\section*{Three effective modes and the moment theorem of the hierarchy}

Two electronic states with real linear couplings to $N$ harmonic modes interact directly with at most three collective coordinates. The attempt below, which takes vibronic lines and recurrences from these three coordinates alone, is wrong. Its repair shows what they do determine.

\subsection*{Hamiltonian and model}

Set $\hbar=1$, so that frequencies are energies; $\hbar$ is restored when a time is quoted in femtoseconds. Take dimensionless normal coordinates and momenta with $[x_i,p_i]=\mathrm{i}$, and put $a_i=(x_i+\mathrm{i}p_i)/\sqrt2$. In a diabatic basis, with the zero-point energy removed, the linear vibronic Hamiltonian is
\begin{equation}
H=\Delta\,\tau_z+\sum_{i=1}^{N}\omega_i a_i^\dagger a_i
+\boldsymbol\sigma\cdot\mathbf x
+(\boldsymbol\delta\cdot\mathbf x)\,\tau_z
+(\boldsymbol\lambda\cdot\mathbf x)\,\tau_x .
\label{eq:H}
\end{equation}
Here $\tau_x$ and $\tau_z$ are Pauli matrices and $2\Delta$ is the vertical gap. The real vectors $\boldsymbol\sigma$, $\boldsymbol\delta$ and $\boldsymbol\lambda$ are the gradients at $\mathbf x=0$ of the mean energy, the half gap and the interstate coupling. The positive frequencies form the matrix $W=\mathrm{diag}(\omega_i)$.

Sudden ionisation is taken to prepare $\Psi=|1\rangle|0\rangle$, the product of the diabatic state with $\tau_z=+1$ and the vibrational vacuum. The spectrum consists of lines at the eigenvalues $E_j$ of $H$, with weights $w_j=|\langle j|\Psi\rangle|^2$. The autocorrelation function and the spectral moments are
\begin{equation}
C(t)=\sum_j w_j\,e^{-\mathrm{i}E_jt},\qquad
M_m=\sum_j w_jE_j^m=\langle\Psi|H^m|\Psi\rangle
=\mathrm{i}^m\frac{d^mC}{dt^m}\bigg|_{t=0}.
\label{eq:C}
\end{equation}

The setting is an 18-mode model for the butatriene cation, $\mathrm{C_4H_4^+}$. Its coupling pattern and parameters are assumed, so all numbers below belong to the model and not to the molecule. Modes 1 to 16 shift both states alike, with $\sigma_i=k_i$. Mode 17 tunes the gap with strength $\delta\neq0$, mode 18 couples the states with strength $\lambda\neq0$, and all other components of the three vectors vanish. Then $H=H_c+H_\sigma$, with
\begin{equation}
\begin{aligned}
H_c&=\Delta\,\tau_z+\omega_{17}a_{17}^\dagger a_{17}+\omega_{18}a_{18}^\dagger a_{18}
+\delta\,x_{17}\tau_z+\lambda\,x_{18}\tau_x,\\
H_\sigma&=\sum_{i=1}^{16}\bigl(\omega_i a_i^\dagger a_i+k_ix_i\bigr).
\end{aligned}
\label{eq:split}
\end{equation}
The adiabatic gap $2[(\Delta+\delta x_{17})^2+\lambda^2x_{18}^2]^{1/2}$ closes in a conical intersection at $x_{17}=-\Delta/\delta$, $x_{18}=0$. For the sixteen shifting modes we assume $\omega_i=\omega_1r^{\,i-1}$ with $\omega_1=45$ meV and $r=1.15$, which gives $\omega_{16}=366$ meV, and we assume equal couplings $k_i=50$ meV.

The two parts of Eq.~\eqref{eq:split} act on different degrees of freedom, and $\Psi$ is a product state. Hence $C(t)=C_c(t)F(t)$, where $C_c$ belongs to the cone Hamiltonian $H_c$ and $F$ to $H_\sigma$. The factor $C_c$ is common to all the descriptions compared below, so the parameters of $H_c$ may stay arbitrary.

For one oscillator $\omega a^\dagger a+kx$, completing the square lowers every level by $k^2/2\omega$. The original vacuum is a coherent state of the displaced oscillator, with mean quantum number $s=k^2/2\omega^2$ and Poisson weights $e^{-s}s^v/v!$. Summing over the levels $v$ gives its autocorrelation function,
\begin{equation}
f(\omega,k;t)=\exp\Bigl[\frac{k^2}{2\omega^2}\bigl(e^{-\mathrm{i}\omega t}-1+\mathrm{i}\omega t\bigr)\Bigr].
\label{eq:f}
\end{equation}

\subsection*{A wrong attempt}

The following argument contains one false step, and its conclusion is wrong.

\emph{Step 1.} Rotate the coordinates so that the first three span $\boldsymbol\sigma$, $\boldsymbol\delta$ and $\boldsymbol\lambda$. In the model these vectors are mutually orthogonal, so $X_1=\sum_ik_ix_i/\bar k$, $X_2=x_{17}$ and $X_3=x_{18}$. Normalisation fixes $\bar k$. The frequency $\Omega$ of the first mode is the mean vibrational energy of its one-quantum state $A_1^\dagger|0\rangle$, where $A_1=\sum_ik_ia_i/\bar k$:
\begin{equation}
\bar k^2=\sum_ik_i^2,\qquad
\Omega=\frac{1}{\bar k^2}\sum_i\omega_ik_i^2 .
\label{eq:single}
\end{equation}
The values are $\bar k=200$ meV and $\Omega=157$ meV.

\emph{Step 2.} Keep these three modes:
\begin{equation}
H_1=H_c+\Omega A_1^\dagger A_1+\bar kX_1 .
\label{eq:H1}
\end{equation}
Both $H_\sigma$ and its one-mode replacement have the vacuum moments $1$, $0$, $\bar k^2/2$ and $\bar k^2\Omega/2$ in orders zero to three. Therefore $H$ and $H_1$ share $M_0,\dots,M_3$.

\emph{Step 3.} The Hamiltonian $H_1$ contains all the electronic coupling and gives the correct norm, centre, width and skewness of the spectrum. Take it therefore to have the same lines and the same dynamics as $H$:
\begin{equation}
C(t)=C_c(t)\,f(\Omega,\bar k;t)\quad\text{for all }t.\qquad\text{(false)}
\label{eq:false}
\end{equation}

\emph{Step 4, the wrong answer.} Every line of $H_c$ carries a single Poisson progression with spacing $\Omega$ and mean quantum number $\bar S=\bar k^2/2\Omega^2=0.814$. The origin of the progression is lowered by $\bar k^2/2\Omega=128$ meV and holds the fraction $e^{-\bar S}=0.443$ of its intensity. At the time $T=2\pi/\Omega=26.4$ fs, and at every multiple of it, $|f|=1$ and $|C|=|C_c|$: the dephasing caused by the sixteen modes is undone completely.

\subsection*{The symptom}

A rotation of coordinates cannot change the depth of a potential well. The potential of $H_\sigma$ is $\sum_i(\omega_ix_i^2/2+k_ix_i)$, and its minimum lies below the value at $\mathbf x=0$ by
\begin{equation}
E_r=\sum_i\frac{k_i^2}{2\omega_i}=190\ \text{meV}.
\label{eq:Er}
\end{equation}
The attempt found 128 meV for the same quantity. The Cauchy--Schwarz inequality
\begin{equation}
\Bigl(\sum_ik_i^2\Bigr)^2\le\Bigl(\sum_ik_i^2\omega_i\Bigr)\Bigl(\sum_i\frac{k_i^2}{\omega_i}\Bigr)
\end{equation}
gives $\bar k^2/2\Omega\le E_r$, with equality if and only if all modes with $k_i\neq0$ have one frequency. The discrepancy therefore appears for any spread of frequencies.

The recurrence gives the error away as well. Each displaced oscillator returns to its initial state when $\omega_it$ is a multiple of $2\pi$. At the supposed revival the slowest one has completed $\omega_1/\Omega=0.287$ of a cycle.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:false}. By Eq.~\eqref{eq:C}, the equality of $M_0,\dots,M_3$ means that two autocorrelation functions have the same cubic Taylor polynomial at $t=0$. Step 3 turns this into an identity for all times, which is equivalent to the equality of every line position and weight.

The term lost in step 2 appears when the oscillator energy is transformed too. Let $\mathbf X=O\mathbf x$, $\mathbf P=O\mathbf p$ and $\mathbf A=O\mathbf a$, with $O$ real and orthogonal. The commutators and the vacuum are unchanged. With $d=OWO^{\mathsf T}$,
\begin{equation}
\begin{aligned}
\sum_i\omega_ia_i^\dagger a_i&=\sum_{i,j}d_{ij}A_i^\dagger A_j\\
&=\sum_i\frac{d_{ii}}{2}\bigl(P_i^2+X_i^2-1\bigr)+\sum_{i<j}d_{ij}\bigl(P_iP_j+X_iX_j\bigr).
\end{aligned}
\label{eq:d}
\end{equation}
The operator $P_iP_j+X_iX_j=A_i^\dagger A_j+A_j^\dagger A_i$ moves a quantum between modes $i$ and $j$. The fifteen discarded modes have no electronic coupling, but they receive quanta from $X_1$. Since $d_{11}=\Omega$ and $d_{12}=d_{13}=0$, the total strength $b_1$ of this transfer follows from
\begin{equation}
b_1^2=\sum_{j>3}d_{1j}^2=(d^2)_{11}-d_{11}^2
=\frac{1}{\bar k^2}\sum_ik_i^2(\omega_i-\Omega)^2 .
\label{eq:b1}
\end{equation}
Thus $b_1=97.0$ meV is the weighted spread of the frequencies. The product $b_1T=3.89$ exceeds one, so the attempt omitted a coupling whose time scale $1/b_1$ is shorter than the period it predicted.

\subsection*{The mended derivation}

Return to the general Hamiltonian \eqref{eq:H}. Let $K_n$ be the space spanned by $W^j\boldsymbol\sigma$, $W^j\boldsymbol\delta$ and $W^j\boldsymbol\lambda$ for $0\le j\le n-1$. Choose the rows of $O$ in blocks: block 1 is an orthonormal basis of $K_1$, and block $n$ completes the basis of $K_{n-1}$ to one of $K_n$. Each block has at most three modes. All three coupling vectors lie in $K_1$, so the first block carries all the electronic coupling.

Because $W$ maps $K_n$ into $K_{n+1}$ and is symmetric, $d$ is block tridiagonal. The modes form a hierarchy in which each block exchanges quanta with its neighbours through Eq.~\eqref{eq:d}. If $K_{n+1}=K_n$, the hierarchy ends, and any remaining modes stay in their vacuum.

Cut the hierarchy after block $n$ by writing
\begin{equation}
H=H_n+U+R .
\end{equation}
Here $H_n$ contains the electronic terms and blocks 1 to $n$, the operator $U$ joins block $n$ to block $n+1$, and $R$ contains the terms $d_{ij}A_i^\dagger A_j$ among the later modes. One application of $H_n$ can create a quantum in block 1 or move a quantum outward by one block. By induction, $H_n^j\Psi$ has no quanta beyond block $j$.

It follows that $U$ annihilates $H_n^j\Psi$ for $j\le n-1$, while $R$ annihilates it for every $j$. Hence
\begin{equation}
H^j\Psi=H_n^j\Psi\quad(j\le n),\qquad
H^{n+1}\Psi=H_n^{n+1}\Psi+\chi,\qquad
\chi=UH_n^n\Psi .
\label{eq:powers}
\end{equation}
The vector $\chi$ has one quantum in block $n+1$ and is orthogonal to every $H_n^j\Psi$. Any moment of order up to $2n+1$ can be written as $\langle H^j\Psi|H^l\Psi\rangle$ with $j\le n$ and $l\le n+1$, so $\chi$ drops out of it. The next moment is the squared norm of $H^{n+1}\Psi$. With $M_m^{(n)}$ denoting the moments of $H_n$, this proves the moment theorem:
\begin{equation}
M_m=M_m^{(n)}\quad(0\le m\le2n+1),\qquad
M_{2n+2}-M_{2n+2}^{(n)}=\|\chi\|^2\equiv D_n .
\label{eq:theorem}
\end{equation}
Its premises are linear coupling, the same harmonic frequencies in both diabatic states, and an initial vibrational vacuum.

To reach block $n+1$ in $n+1$ steps, a quantum must be created first and then moved outward $n$ times. The creation step gives the one-quantum vector $(\boldsymbol\sigma+\boldsymbol\delta)/\sqrt2$ on the electronic state $|1\rangle$ and $\boldsymbol\lambda/\sqrt2$ on the other state. The outward moves multiply each vector by $Q_nW^n$, where $Q_n$ projects onto the orthogonal complement of $K_n$. Therefore
\begin{equation}
D_n=\tfrac12\bigl|Q_nW^n(\boldsymbol\sigma+\boldsymbol\delta)\bigr|^2
+\tfrac12\bigl|Q_nW^n\boldsymbol\lambda\bigr|^2 .
\label{eq:D}
\end{equation}
For the autocorrelation function $C_n$ of $H_n$, Taylor's theorem now gives the statement that replaces Eq.~\eqref{eq:false}:
\begin{equation}
C(t)-C_n(t)=(-1)^{n+1}\frac{D_n\,t^{2n+2}}{(2n+2)!}+O(t^{2n+3}).
\label{eq:short}
\end{equation}
Three effective modes thus fix the moments through third order, and the error of their autocorrelation function starts as $D_1t^4/24$.

\subsection*{The size of the error}

In the 18-mode model $\boldsymbol\delta$ and $\boldsymbol\lambda$ are eigenvectors of $W$, so each block after the first adds one mode to a chain that starts at $X_1$. If $b_j$ couples chain modes $j$ and $j+1$, Eq.~\eqref{eq:D} becomes
\begin{equation}
D_n=\tfrac12\bar k^2\,b_1^2\cdots b_n^2 .
\end{equation}
Orthogonalising the vectors $W^j\boldsymbol\sigma$ gives $b_2=88.4$ meV and $b_3=84.8$ meV. The three-mode model misses $D_1=(117\ \text{meV})^4$ in the fourth moment. The sixteen frequencies are distinct and all $k_i$ are nonzero, so the chain ends at $n=16$.

Let $\nu_l$ be the eigenvalues of the tridiagonal frequency matrix of the first $n$ chain modes, and $q_l$ the squared first components of its normalised eigenvectors. Then $C=C_cF$ and $C_n=C_cF_n$, with
\begin{equation}
F(t)=\prod_{i=1}^{16}f(\omega_i,k_i;t),\qquad
F_n(t)=\prod_{l=1}^{n}f(\nu_l,\bar k\sqrt{q_l};t).
\label{eq:F}
\end{equation}
A path from the first chain mode to mode $n+1$ and back takes $2n$ steps. Hence $\sum_lq_l\nu_l^p$ equals $\sum_ik_i^2\omega_i^p/\bar k^2$ for $p\le2n-1$, and falls short of it by $b_1^2\cdots b_n^2$ at $p=2n$. The pairs $(\nu_l,q_l)$ therefore form the $n$-point Gauss rule for the weights $k_i^2/\bar k^2$. For a smooth real function $g$, the Gauss remainder formula reads
\begin{equation}
\sum_i\frac{k_i^2}{\bar k^2}\,g(\omega_i)-\sum_lq_l\,g(\nu_l)
=b_1^2\cdots b_n^2\,\frac{g^{(2n)}(\xi)}{(2n)!},
\qquad\omega_1\le\xi\le\omega_{16}.
\label{eq:gauss}
\end{equation}

The exponent in Eq.~\eqref{eq:f} equals $-\frac12k^2\int_0^t(t-t')e^{-\mathrm{i}\omega t'}dt'$. Applying Eq.~\eqref{eq:gauss} to $\cos(\omega t'+\phi)$ with arbitrary $\phi$ bounds the modulus of the remainder for $e^{-\mathrm{i}\omega t'}$ by $b_1^2\cdots b_n^2\,t'^{2n}/(2n)!$. Integration then yields, with the logarithms defined as the summed exponents,
\begin{equation}
|\ln F(t)-\ln F_n(t)|\le\frac{D_n\,t^{2n+2}}{(2n+2)!}.
\end{equation}
The difference stays within a tolerance $\varepsilon$ at least up to the time
\begin{equation}
t_n=\Bigl[\frac{(2n+2)!\,\varepsilon}{D_n}\Bigr]^{1/(2n+2)} .
\end{equation}

The origin of each progression is lowered by $E_r$ and holds the fraction $e^{-S}$ of its intensity, where $S=\sum_ik_i^2/2\omega_i^2$. For a truncated chain the same sums run over the oscillators of $F_n$. The functions $1/\omega$ and $1/\omega^2$ have positive even derivatives, so by Eq.~\eqref{eq:gauss} every chain with $n<16$ underestimates both $E_r$ and $S$. It places the lowest line of the spectrum too high and makes it too strong.

The table lists these quantities for $\varepsilon=0.1$. Its last column is the distance $\nu_{\min}$ from an origin to its first satellite, which is the lowest frequency in Eq.~\eqref{eq:F}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Blocks & $t_n$ (fs) & $|F_n(T)|$ & $|F_n(2T)|$ & $E_r$ (meV) & $e^{-S}$ & $\nu_{\min}$ (meV)\\
\hline
$n=1$ & 6.99 & 1 & 1 & 128 & 0.443 & 157\\
$n=2$ & 12.6 & 0.0385 & 0.521 & 173 & 0.170 & 89.1\\
$n=3$ & 18.4 & 0.0178 & 0.347 & 186 & 0.106 & 68.3\\
all 18 modes & -- & 0.0254 & 0.0542 & 190 & 0.0819 & 45\\
\hline
\end{tabular}
\end{center}

The three-mode model, $n=1$, is guaranteed to the chosen tolerance for 6.99 fs, whereas the attempt used it at $T=26.4$ fs and beyond. At $T$ the full model has $|C|=0.0254\,|C_c|$, so the predicted recurrence is too large by a factor of 39. The lowest line lies 62.6 meV too high and is too strong by a factor of 5.4. Nine of the sixteen fundamentals fall between an origin and the first satellite of the attempt, an interval that its progression leaves empty.

The complete revivals at $T$ and $2T$ appear only in the three-mode curve; the full model has $|F|=0.0254$ and $0.0542$ at these times. The figure shows $|F|=|C/C_c|$ and its approximations $|F_n|$ for $n=1,2,3$ against time on a logarithmic scale, for the assumed frequencies and $k_i=50$ meV. All four curves share the initial decay, as the moment theorem requires, and each added block follows the full result for longer.

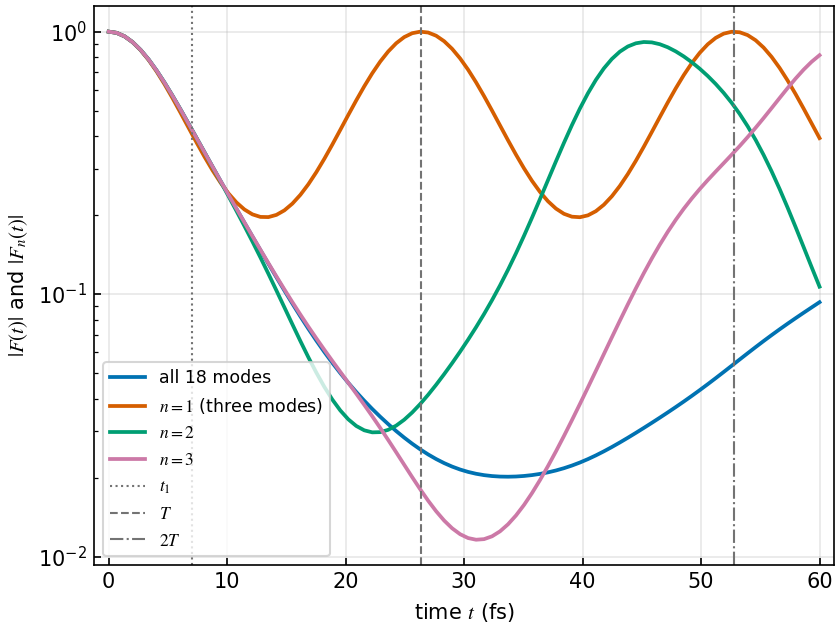

Three blocks conserve the moments through seventh order and extend the guaranteed interval to 18.4 fs. At $2T$ they still overestimate $|F|$ by a factor of 6.4, and they place the first satellite at 68.3 meV instead of 45 meV.